# The Landau function and the forward-scattering vertex

**Problem.** Consider a normal Fermi liquid.

(a) Set up the Bethe–Salpeter equation in the particle–hole channel.
(b) Isolate the singular part of the pair propagator at small transfer.
(c) Eliminate the irreducible vertex in favour of $\Gamma^\omega$.
(d) Show that the Landau function is $f=Z^2\Gamma^\omega$.
(e) Relate the static amplitude to the Landau parameters.
(f) Show that the poles of the vertex obey the zero-sound equation.
(g) Solve the case of two Landau parameters.
(h) Evaluate the results for a model heavy-fermion liquid with large $F_0^{\mathrm s}$.

## Premises and conventions

We set $\hbar=1$ until part (h), take unit volume, and measure energies from the chemical potential of the ground state.

**P1. System.** Fermions of spin 1/2 move in three dimensions at zero temperature. Their state is normal and invariant under translations, rotations and spin rotations. The interaction has short range, so its Fourier transform $V(\mathbf q)$ is finite at $\mathbf q=0$. The bare dispersion $\varepsilon_0(p)$ is isotropic. Galilean invariance is not assumed.

**P2. Quasiparticle pole.** The time-ordered Green function $G=-i\langle\mathcal T\psi\psi^\dagger\rangle$ obeys the Dyson equation $G^{-1}=\varepsilon-\varepsilon_0(p)-\Sigma(\varepsilon,p)$. Near the Fermi surface it has the form

$$G(\varepsilon,\mathbf p)=\frac{Z}{\varepsilon-\xi_p+i0\,\mathrm{sgn}\,\xi_p}+G_{\rm inc},\qquad \xi_p=v_F(p-p_F). \tag{1}$$

Here $v_F=p_F/m^*$, the residue $Z=(1-\partial\Sigma/\partial\varepsilon)^{-1}$ is positive, and $G_{\rm inc}$ is bounded near $\varepsilon=\xi_p=0$.

**P3. Irreducible vertex.** The self-energy is the sum of the skeleton diagrams and hence a functional of the full $G$. The same functional holds in a weak external field and for slightly changed quasiparticle occupations. Its derivative $I=\delta\Sigma/\delta G$ is the vertex irreducible in the particle–hole channel. For distinct arguments, $I$ is smooth near the Fermi surface and has a limit at zero transfer that is independent of the ratio of momentum to frequency. Coincident arguments carry no weight in the integrals.

**P4. Regularity and stability.** The linear equation for $\Gamma^\omega$ in part (c) has a unique solution, which is square-integrable on the Fermi surface. The Landau parameters of part (e) satisfy the Pomeranchuk conditions $1+F_l/(2l+1)>0$.

The quasiparticle density of states for both spins together is

$$N^*\equiv N^*(0)=2\int\frac{d^3p}{(2\pi)^3}\,\delta(\xi_p)=\frac{m^*p_F}{\pi^2}.$$

The label $1$ stands for the four-momentum $P_1=(\varepsilon_1,\mathbf p_1)$ and the spin $\sigma_1=\pm1$. A product of kernels includes the integration

$$\int_1\equiv-i\sum_{\sigma_1}\int\frac{d\varepsilon_1\,d^3p_1}{(2\pi)^4}. \tag{2}$$

With this measure the density is $\int_1G(1)\,e^{i\varepsilon_10}$. The transfer is $K=(\omega,\mathbf q)$ with $\omega>0$, and we write

$$s=\frac{\omega}{v_Fq},\qquad x=\hat{\mathbf p}\cdot\hat{\mathbf q}.$$

Angle brackets around a function of direction denote its average over the Fermi sphere. The results below hold under P1–P4 in the limit $K\to0$ at fixed $s$. The **ω-limit** is $s\to\infty$, in which $q$ vanishes first. The **q-limit** is $s\to0$, in which $\omega$ vanishes first.

## (a) The Bethe–Salpeter equation

Apply a weak spin-diagonal source $U(1;K)$, an arbitrary function of its argument, which enters the Dyson equation as an addition to $\Sigma$. To first order,

$$\delta G=R\,(U+\delta\Sigma),\qquad R(1;K)=G(P_1+K/2)\,G(P_1-K/2).$$

By P3 the self-energy responds as $\delta\Sigma(1)=\int_2I(1,2)\,\delta G(2)$. Combining the two relations gives

$$\delta\Sigma=IR\,U+IR\,\delta\Sigma .$$

Iteration produces $\delta\Sigma=\Gamma RU$ with $\Gamma=I+IRI+IRIRI+\dots$. Each diagram of the full vertex can be cut in one way into irreducible blocks joined by pairs of lines with transfer $K$, so this sum is the full vertex. It obeys

$$\Gamma(1,2;K)=I(1,2)+\int_3I(1,3)\,R(3;K)\,\Gamma(3,2;K). \tag{3}$$

The sign convention follows from the Hartree–Fock self-energy, whose derivative at $K=0$ is

$$I=V(0)-\delta_{\sigma_1\sigma_2}V(\mathbf p_1-\mathbf p_2).$$

A repulsive direct interaction therefore counts as positive.

## (b) The singular part of the pair propagator

By P3, any dependence of $\Gamma$ on $s$ at small $K$ comes from $R$. To locate it, let $\rho$ be the distance from the origin in the $(\varepsilon,\xi)$ plane. The product of two pole terms scales as $\rho^{-2}$ and the area element as $\rho\,d\rho$. The region in which $\rho$ is of the order of $\omega$ and $v_Fq$ thus gives a contribution that survives as $K\to0$ and can depend on $s$. Far outside this region, $K$ may be set to zero.

If one pole term is replaced by $G_{\rm inc}$, or if the integrand contains a factor that vanishes at the origin, the contribution of the small region gains a power of $\rho$ and vanishes with $K$. The dependence on $s$ therefore comes from the product of the two pole terms, with all smooth factors evaluated at $\varepsilon=0$, $p=p_F$.

Write $\xi_\pm=\xi_{|\mathbf p\pm\mathbf q/2|}$. The frequency integral of this product is

$$J=-i\int\frac{d\varepsilon}{2\pi}\,\frac{Z^2}{(\varepsilon+\frac\omega2-\xi_++i0\,\mathrm{sgn}\,\xi_+)(\varepsilon-\frac\omega2-\xi_-+i0\,\mathrm{sgn}\,\xi_-)}.$$

There are three cases.

- If $\xi_+$ and $\xi_-$ have the same sign, both poles lie in one half-plane. Closing the contour in the other gives $J=0$.
- If $\xi_+>0>\xi_-$, the upper half-plane contains the pole $\varepsilon=\xi_-+\omega/2+i0$. Its residue gives $J=Z^2/(\omega-\xi_++\xi_-+i0)$.
- If $\xi_->0>\xi_+$, the upper half-plane contains the pole $\varepsilon=\xi_+-\omega/2+i0$. Its residue gives $J=-Z^2/(\omega-\xi_++\xi_--i0)$.

In the third case the denominator cannot vanish for $\omega>0$, so the sign of $i0$ does not matter there. With the step function $n^0(\xi)=\theta(-\xi)$ the cases combine into

$$J=Z^2\,\frac{n^0(\xi_-)-n^0(\xi_+)}{\omega-(\xi_+-\xi_-)+i0}.$$

For small $q$ we have $\xi_+-\xi_-=v_Fqx$, and the numerator becomes $v_Fqx\,\delta(\xi_p)$. Hence

$$J=Z^2\,\delta(\xi_p)\,D(x),\qquad D(x)=\frac{x}{s-x+i0}. \tag{4}$$

The factor $D$ tends to $0$ in the ω-limit and to $-1$ in the q-limit, so the two limits do not commute. Since $-i\int(d\varepsilon/2\pi)\,2\pi i\,\delta(\varepsilon)=1$, the pair propagator acts under the integral (2) as

$$R=\varphi+S,\qquad S=2\pi i\,Z^2\,\delta(\varepsilon)\,\delta(\xi_p)\,D(x), \tag{5}$$

where $\varphi$ is independent of $s$. Because $S$ vanishes in the ω-limit, $\varphi$ is the ω-limit of $R$.

## (c) Elimination of the irreducible vertex

In the ω-limit, (3) becomes

$$\Gamma^\omega=I+I\varphi\,\Gamma^\omega,\qquad\text{so that}\qquad\Gamma^\omega=(1-I\varphi)^{-1}I. \tag{6}$$

The inverse exists by P4. At general $s$, insert (5) into (3) and move the regular term to the left:

$$(1-I\varphi)\,\Gamma=I+IS\,\Gamma .$$

Multiply from the left by $(1-I\varphi)^{-1}$. By (6), each $I$ on the right turns into $\Gamma^\omega$:

$$\boxed{\Gamma=\Gamma^\omega+\Gamma^\omega S\,\Gamma} \tag{7}$$

Both $I$ and $\varphi$ have disappeared. The delta functions in $S$ put the intermediate pair on the Fermi surface, so (7) closes on vertices whose arguments all lie there. For each spin the momentum integral over $\delta(\xi_p)$ gives $N^*/2$ times an angular average:

$$\Gamma_{\sigma\sigma'}(\hat{\mathbf p},\hat{\mathbf p}')=\Gamma^\omega_{\sigma\sigma'}(\hat{\mathbf p},\hat{\mathbf p}')+\frac{N^*Z^2}{2}\sum_{\sigma''}\big\langle\Gamma^\omega_{\sigma\sigma''}(\hat{\mathbf p},\hat{\mathbf p}'')\,D(x'')\,\Gamma_{\sigma''\sigma'}(\hat{\mathbf p}'',\hat{\mathbf p}')\big\rangle_{\hat{\mathbf p}''}.$$

Invariance under spin rotations allows the decomposition $\Gamma_{\sigma\sigma'}=\Gamma^{\mathrm s}+\sigma\sigma'\,\Gamma^{\mathrm a}$. For two kernels $B$ and $C$ of this form, the terms odd in $\sigma''$ cancel in the spin sum:

$$\frac12\sum_{\sigma''}(B^{\mathrm s}+\sigma\sigma''B^{\mathrm a})(C^{\mathrm s}+\sigma''\sigma'C^{\mathrm a})=B^{\mathrm s}C^{\mathrm s}+\sigma\sigma'B^{\mathrm a}C^{\mathrm a}.$$

The symmetric (density) and antisymmetric (spin) channels therefore separate. In each channel define the dimensionless kernels

$$T=N^*Z^2\,\Gamma,\qquad F=N^*Z^2\,\Gamma^\omega,\qquad A=N^*Z^2\,\Gamma^q,$$

where $\Gamma^q$ is the q-limit of $\Gamma$. With the channel index suppressed, (7) reads

$$T(\hat{\mathbf p},\hat{\mathbf p}';s)=F(\hat{\mathbf p},\hat{\mathbf p}')+\big\langle F(\hat{\mathbf p},\hat{\mathbf p}'')\,D(x'')\,T(\hat{\mathbf p}'',\hat{\mathbf p}';s)\big\rangle_{\hat{\mathbf p}''}. \tag{8}$$

## (d) Identification of the Landau function

The Landau function is defined by the change of the quasiparticle energy under a uniform change of the occupations near the Fermi surface:

$$\delta E_{\mathbf p\sigma}=\sum_{\sigma'}\int\frac{d^3p'}{(2\pi)^3}\,f_{\sigma\sigma'}(\hat{\mathbf p},\hat{\mathbf p}')\,\delta n_{\mathbf p'\sigma'}. \tag{9}$$

We compute the left side from the Green function in three steps.

**Step 1: the change of $G$.** According to (1), an empty state has its pole below the real axis and a filled state has it above. For occupation $n$ the pole term is

$$Z\left[\frac{1-n}{\varepsilon-\xi_p+i0}+\frac{n}{\varepsilon-\xi_p-i0}\right].$$

Changing $n$ at fixed self-energy changes $G$, by the Sokhotski–Plemelj formula, by

$$\delta G_n=2\pi i\,Z\,\delta(\varepsilon-\xi_p)\,\delta n_{\mathbf p\sigma}.$$

Changing the self-energy at fixed $n$ adds $G\,\delta\Sigma\,G$. The two Green functions in this product have the same momentum and the same occupation, so their poles lie on the same side of the real axis. This is the product $R$ with $q=0$ and $\omega\to0$, which is $\varphi$. In total,

$$\delta G=\delta G_n+\varphi\,\delta\Sigma .$$

**Step 2: the change of $\Sigma$.** By P3, $\delta\Sigma=I\,\delta G=I\,\delta G_n+I\varphi\,\delta\Sigma$. Solving with (6) gives $\delta\Sigma=\Gamma^\omega\,\delta G_n$. The delta function in $\delta G_n$ removes the frequency integral in (2) and leaves

$$\delta\Sigma_\sigma(\mathbf p)=Z\sum_{\sigma'}\int\frac{d^3p'}{(2\pi)^3}\,\Gamma^\omega_{\sigma\sigma'}(\hat{\mathbf p},\hat{\mathbf p}')\,\delta n_{\mathbf p'\sigma'}.$$

**Step 3: the shift of the pole.** The quasiparticle energy solves $E-\varepsilon_0(p)-\Sigma(E,p)=0$. Variation gives $(1-\partial\Sigma/\partial\varepsilon)\,\delta E=\delta\Sigma$, that is, $\delta E=Z\,\delta\Sigma$.

Since $\delta n$ is arbitrary, comparison with (9) yields

$$\boxed{f_{\sigma\sigma'}(\hat{\mathbf p},\hat{\mathbf p}')=Z^2\,\Gamma^\omega_{\sigma\sigma'}(\hat{\mathbf p},\hat{\mathbf p}')} \tag{10}$$

One factor $Z$ is the weight of the added quasiparticle in $G$. The other converts a change of the self-energy into a shift of the pole. The kernel $F$ in (8) is thus the dimensionless Landau function, $F^{\mathrm{s,a}}=N^*f^{\mathrm{s,a}}$.

## (e) The static amplitude

In the q-limit $D=-1$ and $T=A$, so (8) becomes

$$A(\hat{\mathbf p},\hat{\mathbf p}')=F(\hat{\mathbf p},\hat{\mathbf p}')-\big\langle F(\hat{\mathbf p},\hat{\mathbf p}'')\,A(\hat{\mathbf p}'',\hat{\mathbf p}')\big\rangle_{\hat{\mathbf p}''}.$$

The direction of $\mathbf q$ has dropped out. By rotational invariance both kernels are functions of $\hat{\mathbf p}\cdot\hat{\mathbf p}'$, and we expand them in Legendre polynomials:

$$F=\sum_lF_l\,P_l(\hat{\mathbf p}\cdot\hat{\mathbf p}'),\qquad A=\sum_lA_l\,P_l(\hat{\mathbf p}\cdot\hat{\mathbf p}').$$

The addition theorem and the orthogonality of the spherical harmonics give

$$\big\langle P_l(\hat{\mathbf p}\cdot\hat{\mathbf p}'')\,P_{l'}(\hat{\mathbf p}''\cdot\hat{\mathbf p}')\big\rangle_{\hat{\mathbf p}''}=\frac{\delta_{ll'}}{2l+1}\,P_l(\hat{\mathbf p}\cdot\hat{\mathbf p}').$$

Each harmonic then obeys $A_l=F_l-F_lA_l/(2l+1)$. In each spin channel, therefore,

$$\boxed{A_l^{\mathrm{s,a}}=\frac{F_l^{\mathrm{s,a}}}{1+F_l^{\mathrm{s,a}}/(2l+1)}} \tag{11}$$

An equivalent form is

$$\left(1-\frac{A_l}{2l+1}\right)\left(1+\frac{F_l}{2l+1}\right)=1.$$

The second factor is positive by P4, so $A_l<2l+1$. The amplitude approaches this bound as $F_l\to\infty$, and it tends to $-\infty$ as $F_l$ approaches $-(2l+1)$ from above.

The amplitude $A_0^{\mathrm s}$ also fixes the static density response. A shift $\delta\mu$ of the chemical potential changes the equilibrium occupations by $\delta n_{\mathbf p\sigma}=\delta(\xi_p)(\delta\mu-\delta E)$. Equation (9) gives $\delta E=F_0^{\mathrm s}(\delta\mu-\delta E)$, so $\delta\mu-\delta E=\delta\mu/(1+F_0^{\mathrm s})$. Summing over momenta and spins gives, for the total density $n$,

$$\frac{\partial n}{\partial\mu}=\frac{N^*}{1+F_0^{\mathrm s}}=N^*(1-A_0^{\mathrm s}). \tag{12}$$

## (f) Poles of the vertex and zero sound

Take $s>1$, where $D$ is real and bounded, and suppose that $T$ has a pole at $s=s_0$. Let $u(\hat{\mathbf p})$ be the coefficient of its most singular term, at a fixed $\hat{\mathbf p}'$ for which this coefficient is not identically zero. The inhomogeneous term of (8) is independent of $s$ and has no pole. Matching the most singular terms gives

$$u(\hat{\mathbf p})=\Big\langle F(\hat{\mathbf p},\hat{\mathbf p}'')\,\frac{x''}{s_0-x''}\,u(\hat{\mathbf p}'')\Big\rangle_{\hat{\mathbf p}''}.$$

Define $\nu=xu/(s_0-x)$. The equation then says $u=\langle F\nu\rangle$, and multiplication by $x$ gives

$$\boxed{(s_0-x)\,\nu(\hat{\mathbf p})=x\,\big\langle F(\hat{\mathbf p},\hat{\mathbf p}')\,\nu(\hat{\mathbf p}')\big\rangle_{\hat{\mathbf p}'}} \tag{13}$$

To identify (13), start from Landau's collisionless kinetic equation for slowly varying occupations,

$$\partial_tn+\nabla_{\mathbf p}E\cdot\nabla_{\mathbf r}n-\nabla_{\mathbf r}E\cdot\nabla_{\mathbf p}n=0.$$

With $\mathbf v=v_F\hat{\mathbf p}$ and $\nabla_{\mathbf p}n^0=-\mathbf v\,\delta(\xi_p)$, its linearised form is

$$\partial_t\,\delta n+\mathbf v\cdot\nabla_{\mathbf r}\,\delta n+\delta(\xi_p)\,\mathbf v\cdot\nabla_{\mathbf r}\,\delta E=0.$$

Insert $\delta n=\delta(\xi_p)\,\nu(\hat{\mathbf p})\,e^{i(\mathbf q\cdot\mathbf r-\omega t)}$, with an extra factor $\sigma$ in the spin channel. By (9) the amplitude of $\delta E$ is $\langle F\nu\rangle$, with the same extra factor. Hence

$$(-\omega+v_Fqx)\,\nu+v_Fqx\,\langle F\nu\rangle=0.$$

Division by $v_Fq$ reproduces (13). A pole of the vertex is therefore a zero-sound mode with dispersion $\omega=s_0v_Fq$, and $\nu$ describes the deformation of the Fermi surface.

The converse holds as well. By P4 the operator $FD$ is compact for $s>1$. It is analytic in $s$ and vanishes as $s\to\infty$, so by the analytic Fredholm theorem the singularities of $T$ in this range are poles. Wherever $T$ is finite, (8) gives

$$(1-FD)(1+TD)=1+(T-F-FDT)D=1.$$

The operator $1-FD$ is then onto, and the Fredholm alternative excludes a nonzero homogeneous solution. A nonzero solution of (13) with $s_0>1$ thus requires a pole of $T$.

## (g) Solution with two Landau parameters

In one channel let $F=F_0+F_1\,\hat{\mathbf p}\cdot\hat{\mathbf p}'$. Averaging (8) over $\hat{\mathbf p}'$ shows that $t(\hat{\mathbf p})=\langle T\rangle_{\hat{\mathbf p}'}$ obeys $t=F_0+\langle FDt\rangle$. The right side is a constant plus a term linear in $\hat{\mathbf p}$, and it is symmetric about $\hat{\mathbf q}$. Thus $t=t_0+t_1x$, where $t_0$ is the average of $T$ over both directions.

The basic angular integral is

$$\Omega(s)=\langle D\rangle=\frac12\int_{-1}^{1}\frac{x\,dx}{s-x+i0}=\frac s2\ln\left|\frac{s+1}{s-1}\right|-1-\frac{i\pi s}{2}\,\theta(1-s).$$

The identity $xD=sD-x$ gives the higher moments, $\langle xD\rangle=s\Omega$ and $\langle x^2D\rangle=s^2\Omega-1/3$. Comparing the constant terms and the terms in $x$, we find

$$t_0=F_0+F_0\,\Omega\,(t_0+st_1),\qquad t_1=F_1\,s\Omega\,(t_0+st_1)-\frac{F_1}{3}\,t_1.$$

Put $y=t_0+st_1$. By (11) the second equation is $t_1=A_1s\Omega y$, and the first is $t_0=F_0(1+\Omega y)$. Adding $s$ times the former to the latter gives $y=F_0+(F_0+A_1s^2)\,\Omega y$. Solving for $y$ and substituting,

$$t_0(s)=F_0\,\frac{1-A_1s^2\,\Omega(s)}{1-(F_0+A_1s^2)\,\Omega(s)}. \tag{14}$$

At $s=0$ we have $\Omega=-1$, and $t_0=F_0/(1+F_0)=A_0$, in agreement with (11). For $s>1$, expansion of $D$ in powers of $x/s$ gives

$$\Omega(s)=\sum_{k=1}^\infty\frac{1}{(2k+1)\,s^{2k}}. \tag{15}$$

As $s\to\infty$, therefore, $\Omega\to0$ and $s^2\Omega\to1/3$, so that $t_0\to F_0$. Equation (14) thus connects the two limits of the vertex.

Now take $F_0>0$ and $F_1\ge0$. The denominator of (14) vanishes when

$$(F_0+A_1s_0^2)\,\Omega(s_0)=1. \tag{16}$$

By (15) the left side decreases monotonically, from $+\infty$ at $s_0\to1$ to $A_1/3<1$ at $s_0\to\infty$. There is consequently one root with $s_0>1$. At this root $1-A_1s_0^2\Omega=F_0\Omega>0$, so the numerator does not vanish and the root is a pole.

The series (15) also bounds the root. Its first coefficient is $1/3$, and the ratio of successive coefficients, $(2k+1)/(2k+3)$, rises from $3/5$ towards $1$. Comparison with the two geometric series of ratios $3/(5s^2)$ and $1/s^2$ gives

$$3s^2-3<\frac1{\Omega(s)}<3s^2-\frac95.$$

Insert $1/\Omega=F_0+A_1s_0^2$ from (16) and use $3-A_1=3/(1+F_1/3)$:

$$\frac13\left(F_0+\frac95\right)\left(1+\frac{F_1}{3}\right)<s_0^2<\frac13\,(F_0+3)\left(1+\frac{F_1}{3}\right). \tag{17}$$

At fixed $F_1$, the mode velocity thus grows as $\sqrt{F_0}$ for large $F_0$, while $A_0$ saturates at $1$.

## (h) A model heavy-fermion liquid

We restore $\hbar$ and write $p_F=\hbar k_F$. We evaluate the formulas above for a model of an isotropic heavy-fermion liquid. All its parameters are assumed, so the results belong to the model and are not data for CeCu₆ or any other compound. The assumed values are:

- effective mass ratio $m^*/m_e$ = 200;
- Fermi wave number $k_F$ = 10 nm⁻¹;
- residue $Z$ = 0.005;
- Landau parameters $F_0^{\mathrm s}$ = 100, $F_1^{\mathrm s}$ = 3 and $F_0^{\mathrm a}$ = −0.5, with all others zero.

These three Landau parameters are an illustrative truncation. They satisfy the Pomeranchuk conditions, and no further constraint is imposed on them.

The Fermi velocity is $v_F=\hbar k_F/m^*$ = 5790 m/s. The density of states is $N^*=m^*k_F/(\pi^2\hbar^2)$ = 2660 eV⁻¹ nm⁻³.

**The two limits.** Equation (10) gives $\Gamma_l^\omega=F_l/(N^*Z^2)$. Equation (11) gives $A_l$, and from it $\Gamma_l^q=A_l/(N^*Z^2)$.

| Channel | $F_l$ | $A_l$ | $\Gamma_l^\omega$ (eV nm³) | $\Gamma_l^q$ (eV nm³) |
|---|---|---|---|---|
| s, $l=0$ | 100 | 0.990 | 1500 | 14.9 |
| s, $l=1$ | 3 | 1.50 | 45.1 | 22.6 |
| a, $l=0$ | −0.5 | −1 | −7.52 | −15.0 |

The isotropic part of the Landau function is $f_0^{\mathrm s}=Z^2\Gamma_0^{\omega,\mathrm s}$ = 0.0376 eV nm³. In this harmonic the ω-limit of the vertex exceeds the q-limit by the factor $1+F_0^{\mathrm s}$ = 101.

**Density response.** By (12), $\partial n/\partial\mu$ = 26.3 eV⁻¹ nm⁻³. Compared with a free gas of mass $m_e$ and the same $k_F$, the density of states is larger by the factor 200, whereas $\partial n/\partial\mu$ is larger by the factor 1.98.

**Dependence on $s$.** In the density channel, (14) gives the following values.

| $s$ | $0$ | 2 | 5 | 10 | 50 | $\infty$ |
|---|---|---|---|---|---|---|
| $t_0(s)$ | 0.990 | −4.32 | −55.5 | 307 | 103 | 100 |

The change of sign between $s$ = 5 and $s$ = 10 occurs at the pole.

The plot below shows the modulus of $t_0(s)$, which is complex for $0<s<1$, on logarithmic axes for $F_0^{\mathrm s}$ = 100 and $F_1^{\mathrm s}$ = 3. It runs from the q-limit $A_0^{\mathrm s}$ = 0.990 at small $s$ to the ω-limit $F_0^{\mathrm s}$ at large $s$. The dip just above $s=1$ is a zero of the numerator of (14), and the peak at $s_0$ = 8.24 is the zero-sound pole, where $t_0$ diverges.

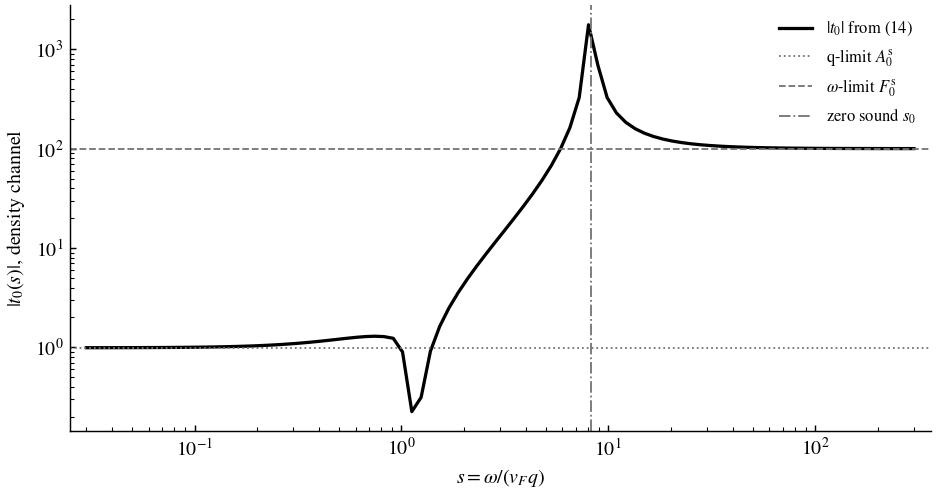

**Zero sound.** In the spin channel, $F_0^{\mathrm a}<0$ and $F_1^{\mathrm a}=0$. The denominator $1-F_0^{\mathrm a}\Omega$ of (14) then exceeds $1$ for all $s>1$, so this channel has no pole in that range.

In the density channel, (17) places $s_0$ between 8.23812 and 8.28654. Numerical solution of (16) gives $s_0$ = 8.23825. The pole of the vertex in this model is a zero-sound mode with velocity $s_0v_F$ = 4.77 × 10⁴ m/s.